Dear colleague,

One ripple is enough to show why a plated surface roughens by ohmic resistance alone, and what stops it. Let the metal surface be y = a cos kx, with y measured from the moving mean surface and ka ≪ 1. Above it lies a half-space of electrolyte with uniform composition and conductivity κ. Deposition current i and cathodic overpotential η count as positive, and the mean current density i₀ is held fixed.

The potential obeys Laplace's equation, so the model needs a single mode:

φ = i₀y/κ + B e^(−ky) cos kx.

To first order in a, the current ripple j cos kx follows from Ohm's law:

(1) j = −κkB.

At a crest the surface reaches up into higher potential, which adds i₀a/κ to the drive. Curvature opposes this. With isotropic surface tension γ, molar volume V_m and n electrons per atom, it lowers the equilibrium potential by Uk²a, where U = γV_m/(nF). If the current depends on position only through η, with slope R = dη/di at i₀, then

(2) Rj = i₀a/κ + B − Uk²a.

Eliminate B and use Faraday's law, da/dt = V_m j/(nF). The amplitude grows as e^(st), with

s = (V_m/(nF)) k (i₀ − κUk²)/(1 + Wk), W = κR.

The sign of s changes at k_c = √(i₀/(κU)). Ripples shorter than λ_c = 2π√(κU/i₀) decay and longer ones grow. The Wagner length W is absent from λ_c; its role is to limit the rate. Since k/(1 + Wk) < 1/W, every ripple has s < v/W, where v = V_m i₀/(nF) is the mean growth speed.

The fastest ripple follows from ds/dk = 0. With p = k_c/k this reads p³ − 3p = 2Wk_c, and for Wk_c ≥ 1 its positive root gives

λ_max = 2λ_c cosh(⅓ arcosh(Wk_c)).

For numbers, I replace your copper and low-acid sulfate bath by a model metal and bath at your 30 mA/cm². The assumed parameters are n = 2, V_m = 7 cm³/mol, γ = 1.5 J/m², κ = 5 S/m, and kinetics i ∝ e^(η/b) with b = 50 mV, so that R = b/i₀. The model gives:

Cutoff λ_c: 5.98 µm
Wagner length W: 833 µm
Fastest ripple λ_max: 72.6 µm
s at wavelength 50 µm: 1.28 × 10⁻⁵ s⁻¹
s at wavelength 3 µm: −3.89 × 10⁻⁵ s⁻¹

Now compare this with the general statement, which concerns any small, smooth profile. Such a profile is a sum of ripples. Equations (1) and (2) are linear, and the flat surface looks the same at every x, so no ripple drives another. Each obeys the same pair of equations with its own k. The one-mode rate is therefore the general linear rate, and the cutoff applies to each component separately.

Each component grows or decays at the rate set by its own k, plotted here in units of v/W against the wavelength 2π/k, with i₀ = 30 mA/cm² and the assumed parameters of the model metal and bath held fixed. The rate changes sign at λ_c = 5.98 µm and peaks at λ_max = 72.6 µm, just below the limit v/W. Towards longer wavelengths it falls again, but stays positive.

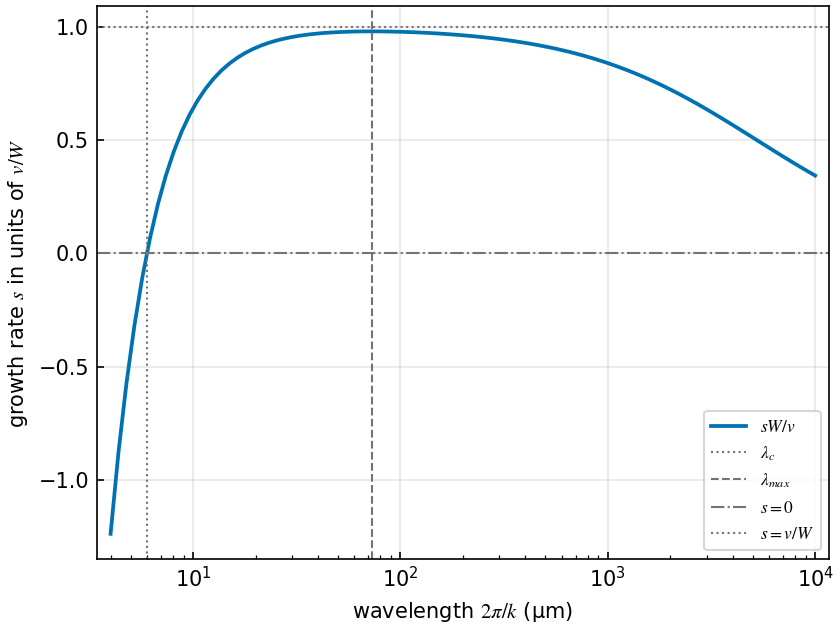

For your plating run, thickness is the useful clock. While a deposit of thickness d = vt grows, a ripple is multiplied by e^(st), which is less than e^(d/W). At d = 20 µm the model's fastest ripple is multiplied by 1.024. To amplify any ripple e-fold within this linear model, you must deposit more than one Wagner length of metal.